Dear colleague,

With tunnelling between the dots of your array switched off, the Mott-Anderson insulator can be solved dot by dot. Let $U$ be the repulsion on a dot and $W$ the width of a uniform spread of dot energies. At half filling the gap is $U-W$ for $W<U$ and zero for $W\ge U$. For $W>U$ a fraction $U/W$ of the dots carries a free spin at low temperature, and these spins give the leading susceptibility and entropy. The derivation follows.

## Premises

The array has $N$ dots, each with one orbital that holds zero, one or two electrons. The hopping is $t=0$, and electrons on different dots do not interact. The Hamiltonian is

$$H=\sum_{i=1}^{N}\left[\varepsilon_i(n_{i\uparrow}+n_{i\downarrow})+U\,n_{i\uparrow}n_{i\downarrow}-mB(n_{i\uparrow}-n_{i\downarrow})\right],\qquad U>0 .$$

The $\varepsilon_i$ are independent and uniform in $[-W/2,W/2]$. The field $B$ acts on the spins alone, "up" names the spin state that it lowers, and $m=|g|\mu_B/2$, so that $m=\mu_B$ for $|g|=2$. I write $k$ for Boltzmann's constant and $\beta=1/(kT)$. The susceptibility is $\chi=\partial M/\partial B$ at $B\to0$ and fixed $T$, with $M$ the total moment. Half filling means $N$ electrons on $N$ dots, and $N$ is large.

Each $n_{i\sigma}$ commutes with $H$, so no charge moves from dot to dot. The array is therefore an insulator for every $W$, with or without a gap.

## The gap

Set $B=0$. The first electron on dot $i$ costs $\varepsilon_i$, the second costs $\varepsilon_i+U$. Collect these $2N$ costs in one list and sort it: $\lambda_1\le\lambda_2\le\dots\le\lambda_{2N}$.

The energy of any configuration of $N_e$ electrons is a sum of $N_e$ different entries. The sum of the lowest $N_e$ entries is thus a lower bound. It is reached, because $U>0$ puts the first electron of each dot ahead of the second. Hence the ground-state energy is $E(N_e)=\lambda_1+\dots+\lambda_{N_e}$, and the charge gap at half filling is

$$\Delta=E(N+1)+E(N-1)-2E(N)=\lambda_{N+1}-\lambda_N .$$

**Case $W<U$.** Every first-electron cost is at most $W/2$, and every second-electron cost is at least $U-W/2$, which is larger. So $\lambda_N=\max_i\varepsilon_i$ and $\lambda_{N+1}=U+\min_i\varepsilon_i$, which gives

$$\Delta=U-\left(\max_i\varepsilon_i-\min_i\varepsilon_i\right)\ \ge\ U-W .$$

For $0<\delta<W$, the probability that no dot lies within $\delta$ of the upper edge is $(1-\delta/W)^N$, which tends to zero, and the same holds at the lower edge. Therefore $\Delta\to U-W$ for large $N$.

**Case $W\ge U$.** The expected fraction of list entries below an energy $E$ is

$$F(E)=\tfrac12\left[P(\varepsilon<E)+P(\varepsilon<E-U)\right].$$

At $E=U/2$ the two probabilities are $\tfrac12+U/(2W)$ and $\tfrac12-U/(2W)$, so $F(U/2)=\tfrac12$. Moreover, $F$ increases strictly through this point. By the law of large numbers the actual fraction converges to $F$, so $\lambda_N$ and $\lambda_{N+1}$ both converge to $U/2$. Hence $\Delta\to0$.

## Which dots carry a spin

For $W\ge U$ the filled entries are, in the limit of large $N$, those below $U/2$. A dot holds one electron if $\varepsilon<U/2<\varepsilon+U$, that is, if $|\varepsilon|<U/2$. This window covers a fraction $U/W$ of the distribution. Dots with $\varepsilon>U/2$ are empty and dots with $\varepsilon<-U/2$ are doubly occupied, each a fraction $\tfrac12(1-U/W)$. For $W<U$ every dot holds one electron.

## Finite temperature: chemical potential

Let the dots exchange electrons with a reservoir of chemical potential $\mu$, coupled so weakly that the energies in $H$ are unchanged. Try $\mu=U/2$. The statistical weights of a dot are then $1$ when empty, $e^{\beta(U/2-\varepsilon\pm mB)}$ when singly occupied and $e^{-2\beta\varepsilon}$ when doubly occupied. With $a=e^{\beta U/2}$ their sum is

$$Z=2e^{-\beta\varepsilon}\left[\cosh\beta\varepsilon+a\cosh\beta mB\right].$$

The mean occupation follows from the weights:

$$\langle n\rangle-1=\frac{e^{-2\beta\varepsilon}-1}{Z}=-\frac{\sinh\beta\varepsilon}{\cosh\beta\varepsilon+a\cosh\beta mB}.$$

This is odd in $\varepsilon$, so it averages to zero over the symmetric distribution. Thus $\mu=U/2$ gives half filling on average at every $T$ and $B$.

## Susceptibility

The moment of one dot is

$$kT\,\frac{\partial\ln Z}{\partial B}=\frac{m\,a\sinh\beta mB}{\cosh\beta\varepsilon+a\cosh\beta mB}.$$

Its slope at $B=0$ is $\beta m^2p_1$, where

$$p_1=\frac{a}{\cosh\beta\varepsilon+a}$$

is the probability of single occupation at $B=0$. With a bar for the average over $\varepsilon$, $\chi=Nm^2\,\overline{p_1}/(kT)$.

To average, put $y=\beta\varepsilon$, $w=\beta W/2$ and $a=\cosh b$ with $b>0$. Differentiation confirms that

$$\frac{d}{dy}\ln\frac{\cosh\frac{y+b}{2}}{\cosh\frac{y-b}{2}}=\frac{\sinh b}{\cosh y+\cosh b},$$

and therefore

$$\overline{p_1}=\frac1{2w}\int_{-w}^{w}\frac{a\,dy}{\cosh y+a}=\frac{\coth b}{w}\,\ln\frac{\cosh\frac{w+b}{2}}{\cosh\frac{w-b}{2}} .$$

Now lower the temperature. Since $b=\ln\left(a+\sqrt{a^2-1}\right)$, we have $b\to\beta U/2+\ln2$ and $\coth b\to1$, with exponentially small corrections. From $\ln\cosh z=|z|-\ln2+\ln(1+e^{-2|z|})$ the logarithm of the quotient tends to the smaller of $w$ and $b$.

For $W<U$ the smaller one is $w$, so $\overline{p_1}\to1$ and $\chi\to Nm^2/(kT)$. For $W>U$ it is $b$, so

$$\overline{p_1}\simeq\frac UW+2\ln2\,\frac{kT}{W},\qquad
\chi\simeq\frac UW\,\frac{Nm^2}{kT}+\frac{2\ln2\,Nm^2}{W}.$$

The premises of this step are $kT\ll U$ and $kT\ll W-U$. The first term is the Curie law of the free spins. The second is independent of temperature and comes from dots near the edges $\varepsilon=\pm U/2$.

The product $\chi T$ is thus a straight line in $T$. Its slope divided by its intercept is $2k\ln2/U$, from which $N$, $m$ and $W$ have cancelled. Within the model, this ratio gives you $U$.

The full average $\overline{p_1}=\chi kT/(Nm^2)$ is compared here with its low-temperature straight line, for assumed values $U=$ 2 meV and $W=$ 5 meV. The two coincide at the cold end, and on warming the full result bends below the line. The slope and intercept that give $U$ should therefore be taken from the cold end.

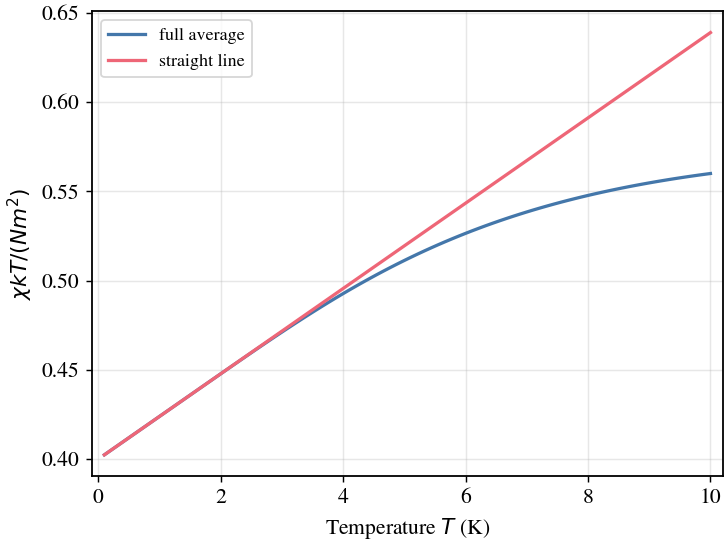

## Entropy

At $B=0$ the two spin states of a singly occupied dot have probability $p_1/2$ each. With $p_0$ and $p_2$ for the empty and the doubly occupied dot, the entropy per dot is

$$s=-k\left[p_0\ln p_0+p_1\ln\frac{p_1}{2}+p_2\ln p_2\right].$$

As $T\to0$ it tends to $k\ln2$ for $|\varepsilon|<U/2$ and to zero for $|\varepsilon|>U/2$. For $W<U$ this gives $S\to Nk\ln2$.

For $W>U$ the edges of the window add a term linear in $T$. Take $\varepsilon>0$. There $p_2/p_1=e^{-\beta\varepsilon}/(2a)<\tfrac12e^{-\beta U/2}$, so double occupation drops out exponentially. With $x=\beta(\varepsilon-U/2)$ the remaining weights are $1$ and $2e^{-x}$, hence

$$p_1=f(u)=\frac1{e^u+1},\qquad u=x-\ln2 .$$

The entropy becomes $s/k=h+f\ln2$ with $h=-f\ln f-(1-f)\ln(1-f)$. Two integrals are needed:

- Since $dh/df=u$, integration by parts gives $\int h\,du=\int u^2(-f')\,du=\pi^2/3$.
- The area under $f$ exceeds that under the step at $x=0$ by $\ln2$, because $f$ is centred at $x=\ln2$ and $f(u)+f(-u)=1$.

The excess entropy of this edge, integrated over $x$, is therefore $k(\pi^2/3+\ln^22)$. The limits may be taken to infinity because the excess decays exponentially on both sides. Since $d\varepsilon=kT\,dx$ and the density of $\varepsilon$ is $1/W$, the edge contributes this amount times $kT/W$ per dot. The map $\varepsilon\to-\varepsilon$ exchanges $p_0$ and $p_2$ and leaves $s$ unchanged, so the other edge contributes equally:

$$S\simeq Nk\left[\frac UW\ln2+\left(\frac{2\pi^2}{3}+2\ln^22\right)\frac{kT}{W}\right],\qquad W>U .$$

The limit $T\to0$ leaves $S=(U/W)Nk\ln2$, with $B=0$ as premise.

## Numbers for a gate-defined GaAs array

For a model of your array I assume $N=$ 1000 dots, $U=$ 2 meV and $|g|=$ 0.4. Let the gates first leave an assumed spread $W=$ 5 meV, and let trimming them reduce it to an assumed $W=$ 0.5 meV. The temperature is 0.1 K and the field for the moment is 10 mT.

Then $kT=$ 0.00862 meV, less than one hundredth of $U$ and of $|W-U|$ in both states. The ratio $mB/(kT)$ is 0.0134, so I use the linear response $M=\chi B$. The last three rows are averages over the disorder, with the term linear in $T$ included for the wide spread.

| Quantity | $W=$ 5 meV | $W=$ 0.5 meV |
|---|---|---|
| Gap, large-$N$ limit | 0 | 1.50 meV |
| Singly occupied dots | 402 | 1000 |
| Moment $M/\mu_B$ | 1.08 | 2.69 |
| Entropy $S/k$ | 290 | 693 |

For the wide spread, the edge dots add 0.60 percent to the Curie term of $\chi$ and 4.7 percent to the entropy of the free spins. The slope-to-intercept ratio of $\chi T$ is 0.0597 per kelvin. Trimming the gates opens the gap and raises the leading Curie moment by the factor $W/U=$ 2.50, taken at the wide spread, because every dot then carries a spin.